# Changing the collision: Al ions striking C and Si in silicon carbide

An Al ion with a kinetic energy of 100 keV enters silicon carbide and strikes a C atom. Two quantities describe what the collision can do at most: the largest energy $T_{\max}$ that the C atom can receive, and the largest angle through which the ion can be deflected.

**Question.** How do these quantities respond, in sign and in size, when

1. the ion energy is doubled,
2. the struck atom is Si instead of C,
3. the ion is P instead of Al,
4. the ion is B instead of Al?

And what happens to the transferred energy when the ion's deflection is held fixed, and

5. the struck atom is Si instead of C,
6. a harder collision with C produces the same deflection?

Cover the text below each **Predict** prompt until you have committed to an answer.

## Premises and conventions

The ion has mass $M_1$, speed $v$ and kinetic energy $E=M_1v^2/2$. The target atom has mass $M_2$ and is initially at rest. The pair is treated as isolated, the motion as nonrelativistic, and the collision as elastic: the total kinetic energy long after the encounter equals that before it.

Three angles are used:

- $\theta$, from 0 to $\pi$, is the deflection in the centre-of-mass frame.
- $\psi$ is the ion's deflection in the laboratory frame.
- $\phi$ is the angle between the recoiling atom's velocity and the ion's initial direction.

The given masses are 26.982 amu for Al, 12.011 amu for C, 28.085 amu for Si, 30.974 amu for P and 10.81 amu for B. Each ion is assigned the mass of its atom.

## Building the tool

The centre of mass moves at speed

$$V=\frac{M_1v}{M_1+M_2}.$$

In the centre-of-mass frame the target approaches at speed $V$, and the ion at speed

$$u=v-V=\frac{M_2v}{M_1+M_2}.$$

**Predict.** What can an elastic collision change in this frame: the speeds, the directions, or both?

The total momentum is zero in this frame, so the two momenta stay equal and opposite. Conservation of kinetic energy then fixes their magnitude. The speeds remain $u$ and $V$, and the directions turn through $\theta$.

Let the ion initially move along $+x$ and be deflected towards $+y$. Adding $V$ along $x$ returns us to the laboratory frame:

$$\mathbf v_1'=(V+u\cos\theta,\;u\sin\theta),\qquad
\mathbf v_2'=(V-V\cos\theta,\;-V\sin\theta).$$

The recoil speed is $|\mathbf v_2'|=2\sin(\theta/2)\,V$. The transferred energy $T=M_2|\mathbf v_2'|^2/2$ is therefore

$$T=\gamma E\sin^2\frac{\theta}{2},\qquad
\gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.$$

Its maximum, $T_{\max}=\gamma E$, occurs at $\theta=\pi$, the head-on collision. The directions follow from the velocity components:

$$\tan\psi=\frac{M_2\sin\theta}{M_1+M_2\cos\theta},\qquad
\phi=\frac{\pi-\theta}{2}.$$

The signs of the numerator and denominator fix the quadrant of $\psi$. The expression for $\phi$ holds for $\theta>0$, when there is a recoil.

### Where does a deflection limit come from?

As $\theta$ varies, the tip of $\mathbf v_1'$ moves on a circle of radius $u$ centred a distance $V$ from the origin.

**Predict.** When does this circle restrict the direction of the outgoing ion?

If $M_1>M_2$, then $V>u$ and the origin lies outside the circle. The steepest velocity vector is tangent to the circle, which gives

$$\sin\psi_{\max}=\frac{M_2}{M_1},\qquad
\cos\theta_{\rm t}=-\frac{M_2}{M_1},$$

where $\theta_{\rm t}$ is the centre-of-mass angle at tangency and $\psi_{\max}$ is less than $\pi/2$. If $M_1<M_2$, the origin lies inside the circle and every $\psi$ from 0 to $\pi$ can occur.

### A quick way to compare masses

The energy factor can be rewritten as

$$\gamma=\frac{1}{\cosh^2(\ell/2)},\qquad
\ell=\left|\ln\frac{M_1}{M_2}\right|.$$

We can call $\ell$ the logarithmic mass distance. Since $\cosh$ increases with a positive argument, a smaller $\ell$ means a larger $\gamma$. This orders the maximum transfers before any energies are calculated.

## The starting point: Al on C

Al is heavier than C, so there is a deflection limit. The numbers are:

- $\gamma=$ 0.8526
- $T_{\max}=$ 85.3 keV
- $\psi_{\max}=$ 26.4°

Each change below starts again from this case unless it names another comparison.

## Change 1: double the ion energy

**Predict.** Do $T_{\max}$ and $\psi_{\max}$ both increase?

**Reasoning.** The factor $\gamma$ contains masses but no energy. At fixed $\theta$, doubling $E$ therefore doubles $T$. The velocity circle grows in radius and in distance from the origin by the same factor, so its tangent keeps the same direction.

**Calculation.** The maximum transfer rises from 85.3 keV to 171 keV. The deflection limit stays at 26.4°.

The response is a doubling in energy and no change in the angular limit.

## Change 2: strike Si instead of C

Return the ion energy to 100 keV.

**Predict.** Si is heavier than C. Does the heavier target receive more or less energy in a head-on collision?

**Reasoning.** The mass of the target by itself does not decide the sign. What matters is its distance from the ion mass. For Al on C, $\ell=$ 0.809; for Al on Si, $\ell=$ 0.0401. The distance shrinks, so $T_{\max}$ must rise.

The angular response is a change of kind. Al is heavier than C but lighter than Si, so the origin passes from outside the velocity circle to inside it. The deflection limit disappears.

**Calculation.** For Si, $\gamma=$ 0.9996 and $T_{\max}=$ 99.96 keV. This is an increase of 17.2 % over C.

**Predict.** The maximum transfer changes moderately. Will the energy left to the ion after a head-on collision also change moderately?

The remaining fraction is

$$1-\gamma=\left(\frac{M_1-M_2}{M_1+M_2}\right)^2.$$

It depends on the square of the mass difference, which is small for Al and Si. After hitting C head-on, the ion keeps 14.7 keV. After hitting Si head-on, it keeps 40.1 eV, smaller by a factor of 367.

The ion's final velocity along $x$ is $V-u=v(M_1-M_2)/(M_1+M_2)$. Its sign shows that the ion continues forward after C and rebounds from Si.

## Change 3: use P instead of Al

The P ion has the same kinetic energy of 100 keV. Consider both kinds of target atom.

**Predict.** Which responds more strongly on Si: the maximum energy transfer or the range of possible deflections?

**Reasoning for C.** Al is already heavier than C, and P is heavier still. The logarithmic distance increases, so $T_{\max}$ falls. The ratio $M_2/M_1$ also falls, so the deflection limit tightens.

A derivative gives the size of the first response:

$$\frac{M_1}{\gamma}\frac{\partial\gamma}{\partial M_1}
=\frac{M_2-M_1}{M_1+M_2}.$$

Multiplying this value for Al on C by the fractional increase in ion mass predicts a fall of 5.7 %.

**Calculation for C.** The full formula gives a fall of 5.5 %, to $T_{\max}=$ 80.5 keV. The deflection limit moves from 26.4° to 22.8°.

**Reasoning for Si.** The masses of Al and P lie on opposite sides of the mass of Si. Replacing Al by P therefore introduces a deflection limit where there was none. The logarithmic distance grows from 0.0401 to 0.0979, so $T_{\max}$ falls. Near equal masses, however, $\gamma$ is near its maximum, where its slope vanishes. This predicts a weak energy response.

**Calculation for Si.** The maximum transfer falls by 0.20 %, to 99.76 keV. Meanwhile the ion's deflection becomes limited to 65.1°.

A change of 0.20 % in $T_{\max}$ thus accompanies the loss of all backward scattering from a single collision with Si.

## Change 4: use B instead of Al

The B ion also has a kinetic energy of 100 keV.

**Predict.** A lighter ion replaces a heavier one. Does $T_{\max}$ move in the same direction for C and Si?

**Reasoning.** Compare logarithmic distances again.

- On C, $\ell$ falls from 0.809 to 0.105. The maximum transfer rises.
- On Si, $\ell$ rises from 0.0401 to 0.955. The maximum transfer falls.

The signs are opposite. B is lighter than both target atoms, so neither imposes a deflection limit.

**Calculation.** On C, $T_{\max}$ rises by 17.0 %, to 99.7 keV. On Si it falls by 19.7 %, to 80.3 keV.

The order of the two targets has reversed. With Al ions, Si can receive the larger energy; with B ions of the same energy, C can.

## Change 5: fix the deflection, then replace C by Si

Return to Al ions at 100 keV. This time, consider collisions that deflect the ion by $\psi=$ 10°. For C, choose the gentler of the two possible collisions, the one with the smaller $\theta$.

**Predict.** In a head-on collision Si receives more energy than C. Does it also receive more at this fixed deflection?

**Reasoning.** For a small deflection on this branch, the sideways momentum given to the target is $M_1v\psi$ to first order. The forward momentum given to it is proportional to $1-\cos\theta$, and so is of second order. The recoil energy is momentum squared divided by $2M_2$:

$$T\simeq\frac{(M_1v\psi)^2}{2M_2}
=E\frac{M_1}{M_2}\psi^2,$$

with $\psi$ in radians. The lighter target receives more energy for the same small deflection. Replacing C by Si should therefore reduce $T$, by a factor near $M_{\rm C}/M_{\rm Si}=$ 0.428.

**Calculation.** To treat the finite angle, note that $\mathbf v_1'$ has no component perpendicular to its own direction. This requires $u\sin(\theta-\psi)=V\sin\psi$, or

$$\sin(\theta-\psi)=\frac{M_1}{M_2}\sin\psi.$$

The solution with the smaller $\theta$ is

$$\theta=\psi+\arcsin\left(\frac{M_1}{M_2}\sin\psi\right).$$

For Si this is the sole solution: the other root of the sine equation would give a negative ion speed along the chosen outgoing direction.

| Target | $\theta$ | $T$ from small-angle estimate | $T$ from full formula | Recoil angle $\phi$ |
|---|---:|---:|---:|---:|
| C | 33.0° | 6.84 keV | 6.86 keV | 73.5° |
| Si | 19.6° | 2.93 keV | 2.90 keV | 80.2° |

The transfer falls by a factor of 2.37. The sign of this response is opposite to that for head-on collisions. What is held fixed here is the ion's laboratory deflection.

## Change 6: keep the deflection, but make the collision harder

Stay with Al on C and $\psi=$ 10°.

**Predict.** If $\theta$ continues to increase, must the ion's laboratory deflection also increase?

**Reasoning.** The deflection rises until the velocity vector is tangent to the circle. Beyond that point it falls, reaching zero at $\theta=\pi$. A direction inside the limit therefore cuts the circle twice. The second intersection has

$$\theta=\psi+\pi-\arcsin\left(\frac{M_1}{M_2}\sin\psi\right).$$

Since $T$ increases with $\theta$ throughout this range, the second collision transfers more energy even though the deflection is unchanged.

**Calculation.** The second solution is $\theta=$ 167°. It transfers 84.2 keV, compared with 6.86 keV for the gentler collision, a factor of 12.3.

The two cases can be distinguished by the recoil. Its angle falls from 73.5° to 6.48°, so the C atom moves closer to the ion's original direction.

At the same nonzero deflection, the harder collision with C transfers more energy than the gentler one, which in turn transfers more than the collision with Si. The curves show $T$ against $\psi$ for Al ions at 100 keV, with the vertical line at $\psi=$ 10°. The two branches for C approach each other towards the deflection limit of 26.4°.

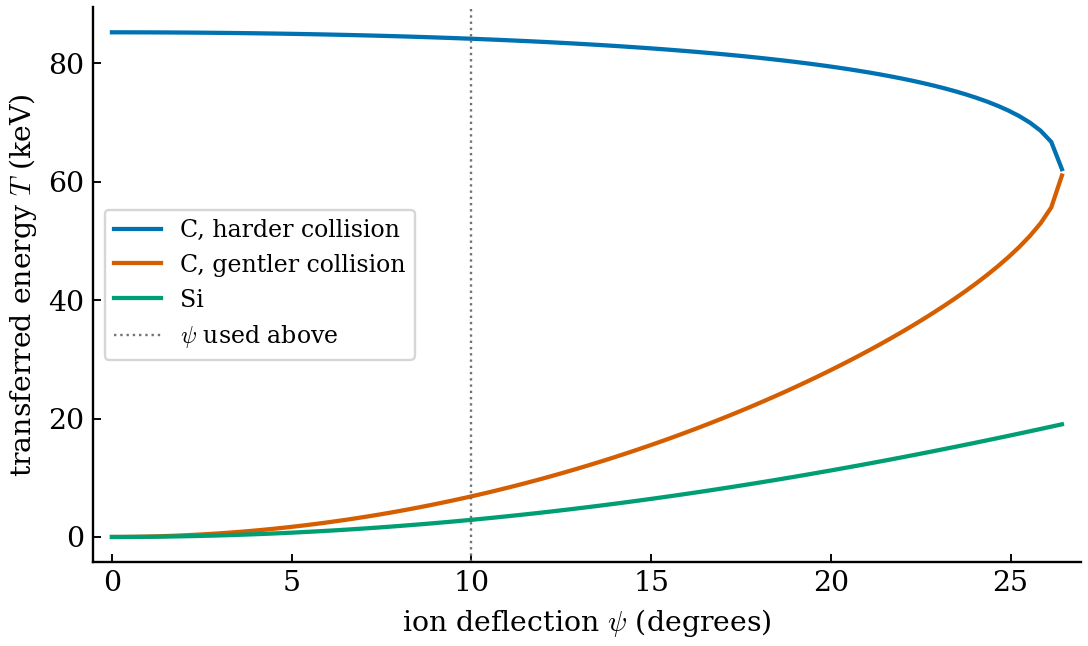

## Check your predictions

All entries in this table refer to an ion energy of 100 keV.

| Ion and target | $\gamma$ | $T_{\max}$ (keV) | Deflection limit |
|---|---:|---:|---|
| Al on C | 0.8526 | 85.26 | 26.4° |
| Al on Si | 0.9996 | 99.96 | none below $\pi$ |
| P on C | 0.8054 | 80.54 | 22.8° |
| P on Si | 0.9976 | 99.76 | 65.1° |
| B on C | 0.9972 | 99.72 | none below $\pi$ |
| B on Si | 0.8027 | 80.27 | none below $\pi$ |

To predict another change under the same premises, ask three questions in order:

1. **What is held fixed?** A head-on collision and a fixed laboratory deflection can give opposite responses to the same change of target.
2. **Do the masses move closer together?** At fixed energy, a smaller $|\ln(M_1/M_2)|$ raises $T_{\max}$.
3. **Does the heavier partner change?** An ion heavier than its target has a deflection limit; an ion lighter than its target can be scattered through every angle up to $\pi$.